\section*{Channel density of stripe and closed polygonal cells}

\subsection*{Geometry and conventions}

\textbf{Lecturer.} Take a planar SiC MOSFET with p-type wells in an n-type drift layer. Each well holds an n-type source, set back from the well edge by the channel length. Electrons cross this strip under the gate and then flow down through the n-type gap between the wells. Let $s$ be the distance between opposite edges of a well, and $a$ the perpendicular distance between facing edges of neighbouring wells. The pitch is $p=s+a$.

The channel width $W$ is the total length of well edge, measured in the plane of the chip. The channel density is
\begin{equation}
\rho=\frac{W}{A},
\label{eq:def}
\end{equation}
where $A$ is the chip area. We take a periodic array without a rim, wells with sharp corners, and a source and a gate along every well edge. In our cell, $s=$ 1.5 $\mu$m and $a=$ 1.5 $\mu$m. Which layout has the higher channel density, stripes or squares?

\subsection*{The wrong attempt}

\textbf{Student.} Squares, by a factor of two. Here is my working.

\textbf{Lecturer.} That answer is wrong, so we label the working as a wrong attempt and look for the line that spoils it.

\textbf{Student (wrong attempt).} A stripe of length $\ell$ occupies the area $\ell(s+a)$. It gives one channel of width $\ell$, so
\begin{equation}
\rho_{\text{stripe}}^{\text{wrong}}=\frac{\ell}{\ell(s+a)}=\frac{1}{s+a}.
\label{eq:wrong}
\end{equation}
A square well has the perimeter $4s$ and occupies the area $(s+a)^2$, so
\begin{equation}
\rho_{\text{square}}=\frac{4s}{(s+a)^2}.
\label{eq:square}
\end{equation}
The ratio of the two is
\begin{equation}
g^{\text{wrong}}=\frac{4s}{s+a}.
\label{eq:gwrong}
\end{equation}
For $s=a$ this equals 2. Squares win whenever $s>a/3$, and our cell is well inside that range.

\subsection*{The symptom}

\textbf{Lecturer.} Stretch your square. Give each well the width $s$ and the length $L$, and keep the gap $a$ on all four sides. The perimeter is $2(s+L)$ and the cell area is $(s+a)(L+a)$, so
\begin{equation}
\rho_{\text{rect}}(L)=\frac{2(s+L)}{(s+a)(L+a)}.
\label{eq:rect}
\end{equation}
What do you get for $L=s$, and what for very large $L$?

\textbf{Student.} For $L=s$ I recover the square of Eq.~\eqref{eq:square}. For large $L$ the well turns into a stripe, and
\begin{equation}
\lim_{L\to\infty}\rho_{\text{rect}}(L)=\frac{2}{s+a}.
\label{eq:limit}
\end{equation}
That is twice my stripe result. But a rectangle has end edges and a stripe has none. Perhaps the extra half comes from the ends.

\textbf{Lecturer.} Separate the two contributions:
\begin{equation}
\rho_{\text{rect}}=\frac{2L}{(s+a)(L+a)}+\frac{2s}{(s+a)(L+a)}.
\label{eq:split}
\end{equation}
The first term belongs to the long edges and tends to $2/(s+a)$. The second belongs to the ends and tends to zero. The whole limit therefore comes from the long edges.

Our cell makes the conflict sharper still. Put $a=s$ in Eq.~\eqref{eq:rect}:
\begin{equation}
\rho_{\text{rect}}(L)\Big|_{a=s}=\frac{2(s+L)}{2s(L+s)}=\frac{1}{s}.
\label{eq:flat}
\end{equation}
The length $L$ has dropped out. As the square is drawn out into a stripe, its channel density stays the same at every stage. Your two formulas claim that it falls by half.

\subsection*{The faulty line}

\textbf{Student.} Then the fault is in Eq.~\eqref{eq:wrong}, in the numerator $\ell$. Yet I had a reason for it. The right edge of one well and the left edge of the next feed the same gap. If I count both, don't I count that gap twice?

\textbf{Lecturer.} You would count the gap twice if you were adding up gaps. Equation~\eqref{eq:def} adds up edges. Draw one period from the centre of a well to the centre of the next. It contains half a well, a gap and another half well. How many well edges lie inside it?

\textbf{Student.} Two, one on each side of the gap.

\textbf{Lecturer.} Each has its own source behind it and its own strip of channel. The two currents meet in the gap after they have passed through their channels, so the channels are in parallel and their widths add. If you draw the period from gap centre to gap centre instead, it holds one whole well, again with two edges. For the square you counted all four edges, although each of its gaps is shared in the same way. The attempt used one rule for the square and another for the stripe.

\subsection*{The mended derivation}

\textbf{Student.} With both edges counted, the stripe has $W=2\ell$ on the area $\ell(s+a)$:
\begin{equation}
\rho_{\text{stripe}}=\frac{2\ell}{\ell(s+a)}=\frac{2}{s+a}.
\label{eq:stripe}
\end{equation}
This agrees with the limit in Eq.~\eqref{eq:limit}. The square result stands. But a hexagon has six edges, so surely it beats the square?

\textbf{Lecturer.} Work it out for regular hexagons on a triangular lattice, with edges facing each other across the gap $a$. The distance between opposite edges is $s$. What is the side length $b$?

\textbf{Student.} The distance from the centre to an edge is $s/2=\sqrt{3}\,b/2$, so $b=s/\sqrt{3}$ and the perimeter is $6b=2\sqrt{3}\,s$. Neighbouring centres are $s+a$ apart, and the area per lattice point is $\sqrt{3}\,(s+a)^2/2$. Hence
\begin{equation}
\rho_{\text{hex}}=\frac{2\sqrt{3}\,s}{\tfrac{\sqrt{3}}{2}(s+a)^2}=\frac{4s}{(s+a)^2}.
\label{eq:hex}
\end{equation}
That is the same as the square. It looks like a coincidence.

\textbf{Lecturer.} There is a reason behind it. Let $f$ be the fraction of the chip covered by wells. Hold the pitch $p$ fixed and move every well edge outward by a small distance $\delta$. To first order, the wells gain an area equal to their edge length times $\delta$. The channel density is therefore the derivative of $f$ with respect to $\delta$ at $\delta=0$. Since opposite edges both move, $s$ becomes $s+2\delta$, and
\begin{equation}
\rho=2\left(\frac{\partial f}{\partial s}\right)_{p}.
\label{eq:offset}
\end{equation}
A square well is a scaled copy of its square cell, and a hexagonal well is a scaled copy of its hexagonal cell. The scale factor is $s/p$ in both cases, so both have $f=(s/p)^2$. Equation~\eqref{eq:offset} then gives $4s/p^2$ for both.

\textbf{Student.} And for stripes $f=s/p$, which gives $2/p$. The factor 2 in Eq.~\eqref{eq:offset} is there because both edges move. My attempt amounts to moving one edge of the stripe and holding the other still.

\textbf{Lecturer.} Yes. Now compare closed cells with stripes at the same $s$ and $a$.

\textbf{Student.} The ratio is
\begin{equation}
g=\frac{\rho_{\text{closed}}}{\rho_{\text{stripe}}}=\frac{2s}{s+a},
\qquad
g-1=\frac{s-a}{s+a},
\qquad
2-g=\frac{2a}{s+a}.
\label{eq:ratio}
\end{equation}
Closed cells win for $s>a$, tie for $s=a$ and lose for $s<a$. Because $a>0$, the factor $g$ stays below two. So I can still rescue my squares: I make the wells much wider than the gap and collect nearly a factor of two.

\textbf{Lecturer.} You would collect it relative to a stripe that has become poor itself. Hold $a$ fixed and differentiate the closed-cell density:
\begin{equation}
\frac{\partial\rho_{\text{closed}}}{\partial s}=\frac{4(a-s)}{(s+a)^3}.
\label{eq:slope}
\end{equation}
It rises up to $s=a$ and falls beyond. Its maximum is $1/a$. Widen our wells to 3 $\mu$m at the same gap. The ratio $g$ grows to 1.33, but the closed-cell density drops from 0.667 to 0.593 $\mu$m$^{-1}$.

\textbf{Student.} And if I shrink the wells instead?

\textbf{Lecturer.} For $s<a$ the stripe density $2/(s+a)$ exceeds $1/a$, the highest density that a square or hexagonal layout with that gap can reach. At the same gap, a stripe with a narrower well therefore has a higher density than our cell.

The channel density $\rho$ is plotted against the well width $s$ for stripes and for closed cells, with the gap held at $a=$ 1.5 $\mu$m. The stripe curve falls throughout, while the closed-cell curve rises to its maximum at $s=a$, where it meets the stripe curve. Beyond that point both fall, with the closed cells above the stripes.

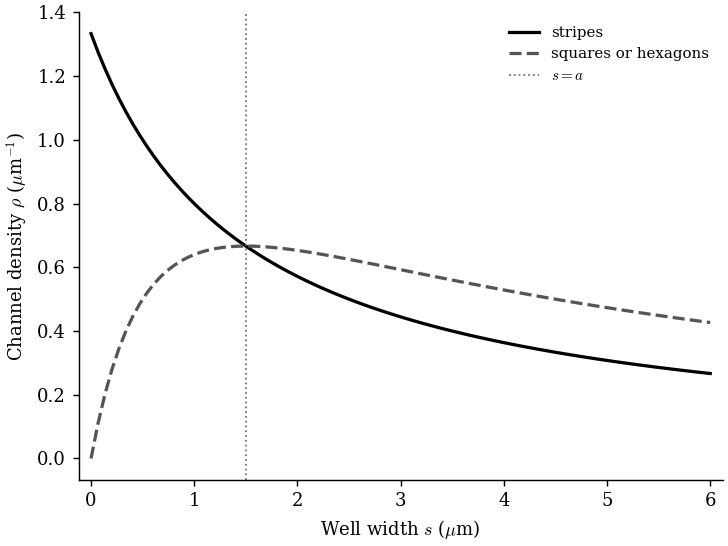

\subsection*{The size of the error}

\textbf{Student.} How much did the slip cost in our cell?

\textbf{Lecturer.} Insert $s=a=$ 1.5 $\mu$m in both versions.

\begin{center}
\begin{tabular}{lcc}
 & wrong attempt & mended \\
\hline
stripe density ($\mu$m$^{-1}$) & 0.333 & 0.667 \\
closed-cell density ($\mu$m$^{-1}$) & 0.667 & 0.667 \\
closed cell over stripe & 2.00 & 1.00 \\
break-even well width ($\mu$m) & 0.500 & 1.50 \\
\end{tabular}
\end{center}

The stripe density came out too low by 50 per cent, and a tie was reported as a twofold advantage for squares.

\textbf{Student.} Does that carry over to the resistance, or does it stay a matter of bookkeeping?

\textbf{Lecturer.} It carries over. Let $r_W$ be the resistance of a channel multiplied by its width, the same along every stripe edge. All channels are in parallel, so the channel resistance multiplied by the chip area is
\begin{equation}
R_{\text{ch}}A=\frac{r_W}{\rho}.
\label{eq:resistance}
\end{equation}
For an assumed $r_W=$ 2.5 $\Omega\,$cm, the mended stripe density gives 0.375 m$\Omega\,$cm$^2$, while the wrong one gives 0.750 m$\Omega\,$cm$^2$. The slip doubles the predicted channel resistance of the model stripe cell.

\textbf{Student.} So for equal well and gap, the three layouts share one value:
\begin{equation}
\rho_{\text{stripe}}=\rho_{\text{square}}=\rho_{\text{hex}}=\frac{1}{s}\qquad(s=a).
\label{eq:tie}
\end{equation}

\textbf{Lecturer.} And in our cell that value is 0.667 $\mu$m of channel width per $\mu$m$^2$ of chip.